Critical charge of a one-transistor DRAM cell

Premises and conventions for all problems

A cell of a dynamic random-access memory (DRAM) consists of a storage capacitor and an n-channel access transistor. One electrode of the capacitor is the storage node, at potential Vs. The other is the plate, held at a fixed potential Vpl. The transistor joins the storage node to a bit line at potential Vb. Potentials are measured from the p-type body of the transistor.

(P1) The storage capacitance Cs and the bit-line capacitance Cb do not depend on voltage. Cs is the whole capacitance of the storage node. Cb is the whole capacitance of the bit line, amplifier input included, to conductors at fixed potential. The transistor holds no charge, and its gate couples to neither node.

(P2) During a read the transistor is a constant conductance G > 0, and leakage is set to zero. Between reads the transistor is off, and the node loses charge through separate leakage paths.

(P3) A write or refresh leaves the node at V1 for a stored 1 and at V0 for a stored 0. Before a read, the bit line and a reference line are precharged to Vp, with V0 < Vp < V1, and left floating. The reference line stays at Vp.

(P4) The signal is ΔV = Vb − Vp. The sense amplifier returns 1 if ΔV > Vos and 0 if ΔV < Vos. The offset Vos carries a sign, and a positive offset works against a stored 1.

(P5) A lost charge is counted positive when it lowers the potential of the node. With q the elementary charge, the arrival of N electrons is a loss Nq.

Problem 1. The storage capacitor

A stacked capacitor is modelled as a conducting pillar of radius r and height H, coated with a dielectric of thickness d and surrounded by the plate. The dielectric has relative permittivity εr and ohmic conductivity σ. The field is taken to be radial, and the ends of the pillar are left out.

(a) Find Cs and the leakage conductance g of the dielectric.
(b) Find the change of Vs when the isolated node loses a charge Q.

Solution

(a) Let the pillar carry the charge Qn, and let ε0 be the vacuum permittivity. Gauss's law on a coaxial cylinder of radius x gives the field

E(x) = Qn/(2π ε0 εr H x).

Integration from x = r to x = r + d gives Vs − Vpl = Qn ln(1 + d/r)/(2π ε0 εr H). Since Qn = Cs(Vs − Vpl),

Cs = 2π ε0 εr H/ln(1 + d/r).   (1)

The current through the same cylinder is σE(x)·2πxH = σQn/(ε0 εr). Setting it equal to g(Vs − Vpl) gives

g = σCs/(ε0 εr),   τL = Cs/g = ε0 εr/σ.   (2)

The leakage time constant τL defined here is independent of r, d and H.

(b) The loss changes Qn by −Q while Vpl stays fixed. The potential of the node therefore changes by

δVs = −Q/Cs,   (3)

whatever the value of Vpl.

Problem 2. Charge sharing with the bit line

The transistor is switched on at t = 0, when the storage node is at a potential U and the bit line is at Vp. Find the signal as a function of time, and its final value.

Solution

The current from the node to the bit line is G(Vs − Vb), so

Cs dVs/dt = −G(Vs − Vb),
Cb dVb/dt = G(Vs − Vb).

The sum of the right-hand sides is zero. Hence CsVs + CbVb keeps its initial value:

CsVs + CbVb = CsU + CbVp.   (4)

Divide the first equation by Cs and the second by Cb, and subtract:

d(Vs − Vb)/dt = −(Vs − Vb)/τ,   with τ = CsCb/[G(Cs + Cb)].

It follows that Vs = Vb + (U − Vp) exp(−t/τ). Insertion in (4) gives

(Cs + Cb)(Vb − Vp) = Cs(U − Vp)[1 − exp(−t/τ)],

and so

ΔV(t) = [Cs/(Cs + Cb)](U − Vp)[1 − exp(−t/τ)].   (5)

The limit t/τ → ∞ will be called complete sharing. In this limit

ΔV = Cs(U − Vp)/(Cs + Cb).   (6)

The conductance G sets the speed of the transfer and drops out of its final value. The fraction Cs/(Cs + Cb) of the difference U − Vp reaches the amplifier.

Problem 3. Leakage after a refresh

Now measure t from the end of the last refresh of a stored 1, and take V1 > Vpl. The node leaks a constant current I0 ≥ 0 to the body and the ohmic current g(Vs − Vpl) to the plate. Find the charge L(t) that a cell has leaked by the time t if no particle strikes it.

Solution

Define the charge deficit of the node as D = Cs(V1 − Vs). It grows at the rate of the total leakage current:

dD/dt = I0 + g(Vs − Vpl).

Substituting Vs = V1 − D/Cs and using (2),

dD/dt = I1 − D/τL,   with I1 = I0 + g(V1 − Vpl).   (7)

I1 is the leakage current just after the refresh, and it is positive. Equation (7) has the constant solution I1τL, and its homogeneous part has the solution exp(−t/τL). The combination with D(0) = 0 is

L(t) = I1τL[1 − exp(−t/τL)].   (8)

L rises monotonically from zero towards I1τL. In the limit g → 0 at fixed Cs, expansion of the exponential gives L = I0t.

Problem 4. The critical charge

Between its last refresh and a read, a stored 1 loses a charge Qleak by leakage and a further charge Q through a particle strike. The amplifier decides after complete sharing.

(a) Find the critical charge Qc, the value of Q above which the read fails.
(b) Find the potential of the node at this threshold.
(c) Find how long a cell with the leakage of Problem 3 stays readable without a strike.
(d) Find how Qc depends on Cs, Cb and Vos at fixed Qleak.

Solution

(a) By (3), the node enters the read at

U = V1 − (Qleak + Q)/Cs.

Equation (6) then gives

ΔV = [Cs(V1 − Vp) − Qleak − Q]/(Cs + Cb).   (9)

By (P4) the stored 1 is read as 0 when ΔV < Vos. Multiplying this inequality by the positive quantity Cs + Cb gives

Cs(V1 − Vp) − Qleak − Q < (Cs + Cb)Vos.

The read therefore fails when Q > Qc, where

Qc = Cs(V1 − Vp) − (Cs + Cb)Vos − Qleak.   (10)

The first term is the charge written into the cell in excess of the precharge level. The second is the charge needed to raise both capacitances, which are joined during the read, by the offset. The third is the charge leaked from the refresh up to the read. The derivation uses (P1) to (P5) and complete sharing, and it holds for any law of leakage.

(b) Setting ΔV = Vos in (6) and solving for U gives

Vcrit = Vp + (1 + Cb/Cs)Vos.   (11)

Seen from the storage node, the offset is multiplied by 1 + Cb/Cs. Equation (10) can thus be written Qc = Cs(V1 − Vcrit) − Qleak.

(c) Denote the margin of a freshly refreshed cell by

Q0 = Cs(V1 − Vp) − (Cs + Cb)Vos.

A read fails when the deficit D exceeds Q0. Without a strike the threshold is reached at the retention time tret, defined by L(tret) = Q0. For 0 < Q0 < I1τL, equation (8) gives

tret = −τL ln[1 − Q0/(I1τL)].   (12)

If Q0 ≥ I1τL, the leaked charge stays below the margin at every finite time. If Q0 < 0, even a fresh 1 is misread.

(d) Differentiation of (10) gives

∂Qc/∂Cs = V1 − Vp − Vos,
∂Qc/∂Cb = −Vos,
∂Qc/∂Vos = −(Cs + Cb).

At zero offset the bit-line capacitance has no effect on Qc, because it scales the signal (9) without changing its sign. For Vos > 0, a positive Qc requires Cb to be less than

Cb,max = [Cs(V1 − Vp) − Qleak]/Vos − Cs.   (13)

Problem 5. Three variations of the read

Find the threshold in each of the following cases.

(a) The amplifier decides at a finite time tS after the transistor is switched on.
(b) The charge Q is taken from the floating bit line instead of the storage node, and sharing is then completed.
(c) The cell stores a 0, and sharing is complete.

Solution

(a) By (5), the signal (9) is multiplied by η = 1 − exp(−tS/τ). The condition for failure is that of Problem 4 with Vos replaced by Vos/η. Since 1/η = 1 + 1/[exp(tS/τ) − 1], the threshold becomes

Qc,S = Qc − (Cs + Cb)Vos/[exp(tS/τ) − 1].   (14)

For a positive offset, an earlier decision lowers the critical charge.

(b) The loss reduces the sum CsVs + CbVb in (4) by Q, whichever of the two nodes it is taken from. After complete sharing both nodes are at this sum divided by Cs + Cb. The signal is again (9), and the threshold is again (10).

(c) Let the node have gained a net charge Q′ since it was written, so that U = V0 + Q′/Cs. The 0 is misread when ΔV > Vos. By (6) this means

Q′ > Cs(Vp − V0) + (Cs + Cb)Vos.

A loss of charge reduces Q′, so it cannot upset a 0 that would otherwise be read correctly. The right-hand side is the margin of a fresh 0, and its sum with Q0 is Cs(V1 − V0). A change of Vp or Vos therefore adds to one margin what it takes from the other.

Problem 6. The time of the strike

A stored 1 leaks as in Problem 3 and is next read at the time T, with L(T) < Q0 < I1τL. A strike removes the charge Q instantaneously at a time th between 0 and T.

(a) Find the threshold for Q as a function of th.
(b) A strike at th = 0 removes a charge Q < Q0. Find the time after which a read fails.

Solution

(a) The deficits of a struck and an unstruck cell both obey the linear equation (7). Their difference equals Q just after the strike and obeys the homogeneous equation. For t > th, therefore,

D(t) = L(t) + Q exp[−(t − th)/τL].   (15)

The read fails when D(T) > Q0, that is, when Q exceeds

Qh = [Q0 − L(T)] exp[(T − th)/τL].   (16)

The exponential factor arises because the strike lowers Vs and with it the later ohmic leakage. The charge that the struck cell has leaked by the time of the read is

Qleak = D(T) − Q = L(T) − Q{1 − exp[−(T − th)/τL]}.

With this Qleak, the condition Q > Qc of Problem 4 is the same as Q > Qh.

The smallest threshold in the interval belongs to a strike just before the read, th = T. It equals (10) with Qleak = L(T). For g → 0 the threshold is Q0 − I0T for every th, so the leakage that follows the strike counts as much as the leakage that precedes it.

(b) With th = 0, equations (8) and (15) give

D(t) = I1τL − (I1τL − Q) exp(−t/τL).

This rises monotonically and reaches Q0 at

tf = τL ln[(I1τL − Q)/(I1τL − Q0)].   (17)

Reads before tf return 1, and reads after tf return 0. For Q = 0, equation (17) reduces to (12).

Problem 7. Particle tracks and a spread of offsets

(a) A particle deposits a constant energy S per unit length along a path of length ℓ in the collecting volume of the node. It creates one electron–hole pair for each amount w of deposited energy. As long as Vs is positive, all these electrons are taken to reach the node and all the holes to reach the body. Find the value of S at which the loss equals Qc.

(b) In an array of otherwise identical cells, the offsets have a normal distribution with mean zero and standard deviation σos. Every cell stores a 1 and has lost the same Qleak and Q. Find the fraction f that is misread.

Solution

(a) The track creates Sℓ/w pairs, so by (P5) the node loses Q = qSℓ/w. Setting Q = Qc gives the critical deposited energy and the critical energy per unit length:

Ec = wQc/q,   Sc = Ec/ℓ.   (18)

(b) All cells give the same signal (9), and a cell is misread if its offset exceeds that signal. Hence f is the integral of

exp[−Vos²/(2σos²)]/(σos √(2π))

over Vos from ΔV to infinity. The substitution y = Vos/(√2 σos) turns this into (1/2) erfc[ΔV/(√2 σos)], where erfc is the complementary error function. Let Qm = Cs(V1 − Vp) − Qleak be the critical charge at zero offset. Then

f = (1/2) erfc{(Qm − Q)/[√2 (Cs + Cb)σos]}.   (19)

Because (10) is linear in Vos, the critical charges have a normal distribution with mean Qm and standard deviation (Cs + Cb)σos. Half the cells fail at Q = Qm.

Problem 8. A stacked-capacitor cell with a ZrO₂ dielectric

A cell has Cs = 10 fF and is written to the full supply voltage, V1 = 1.1 V. Its ZrO₂ layer is represented by a model dielectric with the assumed values εr = 40, σ = 10⁻¹⁰ S/m and d = 6 nm, on a pillar of assumed radius r = 20 nm. The following circuit parameters are also assumed:

precharge and plate potentials: Vp = Vpl = V1/2
bit-line capacitance: Cb = 40 fF
sense offset: Vos = 40 mV
leakage current to the body: I0 = 10 fA
time from refresh to read: T = 64 ms
conductance of the transistor: G = 20 µS

All results that rest on assumed values belong to this model and are not properties of ZrO₂.

(a) Find the height of the pillar and the charge leaked by the time T.
(b) Find the critical charge for a strike just before the read, with complete sharing. Find also Vcrit, tret and Cb,max.
(c) Find how the threshold changes for an assumed decision time tS = 2 ns, and how it changes for a strike just after the refresh.
(d) In a model semiconductor with an assumed pair energy w = 3.6 eV, a track has the assumed values S = 250 keV/µm and ℓ = 0.3 µm. Decide whether it upsets the cell.
(e) For this track, arriving just before the read, find the fraction of cells misread if the offsets have mean zero and an assumed spread σos = 10 mV.
(f) Return to the cell with the fixed offset. Decide whether halving T or halving Cb protects it against this track.

Solution

(a) Solving (1) for the height gives

H = Cs ln(1 + d/r)/(2π ε0 εr) = 1.18 µm.

By (2), τL = 3.54 s. With Vp = Vpl = 0.550 V, the initial current through the dielectric is g(V1 − Vpl) = 1.55 fA, so that I1 = 11.6 fA. Equation (8) gives

Qleak = L(T) = 0.733 fC.

(b) The charge written in excess of the precharge level is Cs(V1 − Vp) = 5.50 fC. The offset takes (Cs + Cb)Vos = 2 fC, which leaves a fresh margin Q0 = 3.50 fC. By (10),

Qc = (5.50 − 2.00 − 0.73) fC = 2.77 fC.

This is the charge of 1.73 × 10⁴ electrons. The offset removes more of the margin than the leakage does.

By (9), the signal is 110 mV for a fresh cell and 95.3 mV for an unstruck cell at the time T. The further loss of Qc brings it down to the offset of 40 mV.

Equation (11) gives Vcrit = 0.750 V. This exceeds Vpl, so the leakage current is positive at Vcrit, and a node that is at Vcrit at the read has come down to it from above. Up to the threshold, Vs therefore stays positive, as the collection premise of Problem 7 requires.

Equation (12) gives tret = 317 ms, which is longer than T. Equation (13) gives Cb,max = 109 fF.

(c) The sharing time constant is τ = 0.400 ns. By (14), the finite decision time lowers the threshold by 0.014 fC, which is less than 1 percent of Qc.

With complete sharing and th = 0, equation (16) gives Qh = 2.82 fC. Over the whole interval the threshold thus lies between 2.77 fC and 2.82 fC.

(d) Equation (18) gives Ec = 62.2 keV and Sc = 207 keV/µm. The track removes

Q = qSℓ/w = 3.34 fC.

This exceeds the largest threshold found in (c), so the read at T fails wherever in the interval the strike falls. For a strike just before the read, the signal is 28.6 mV, which is positive but below the offset.

The lost charge is nevertheless smaller than Q0. After a strike at th = 0 the cell therefore remains readable for a time, which by (17) is tf = 15.3 ms.

(e) The critical charges have the mean Qm = 4.77 fC and the standard deviation (Cs + Cb)σos = 0.500 fC. With Q = 3.34 fC, equation (19) gives f = 0.0021.

(f) Halving T reduces the leaked charge to 0.368 fC, and (10) gives Qc = 3.13 fC. This is still below the charge removed by the track, so a strike just before the read upsets the cell.

Halving Cb at the original T reduces the offset term to 1.20 fC, and (10) gives Qc = 3.57 fC. This exceeds the charge removed by the track, and by Problem 6 it is the smallest threshold in the interval. With the bit-line capacitance halved, the model cell is read correctly for every time of the strike.

The critical charge (10) for a strike just before the read is plotted against Cb, with Cs = 10 fF, Vos = 40 mV and T = 64 ms. At zero offset it would stay at Qm, but with the offset it falls with the slope −Vos and, for a read at T, reaches zero at Cb,max. It exceeds the 3.34 fC removed by the track only for Cb below 25.7 fF, and halving T moves this limit to 34.9 fF, still short of the assumed 40 fF.

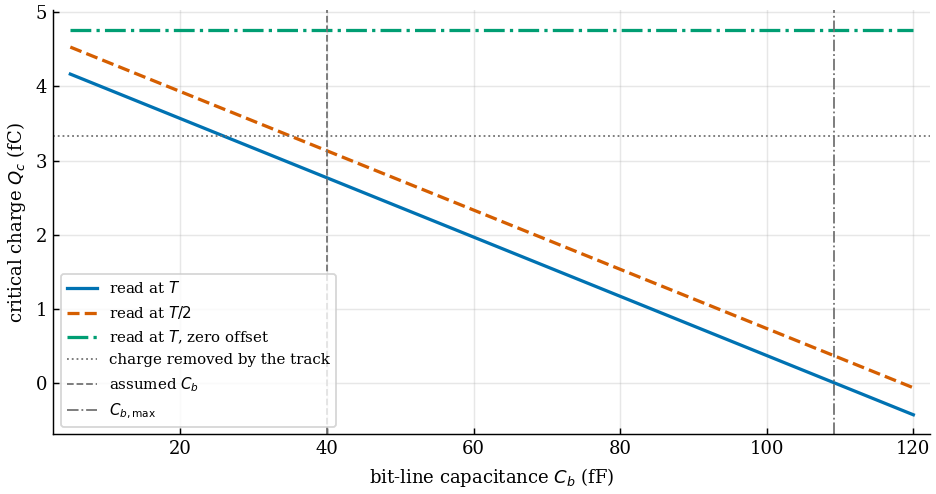

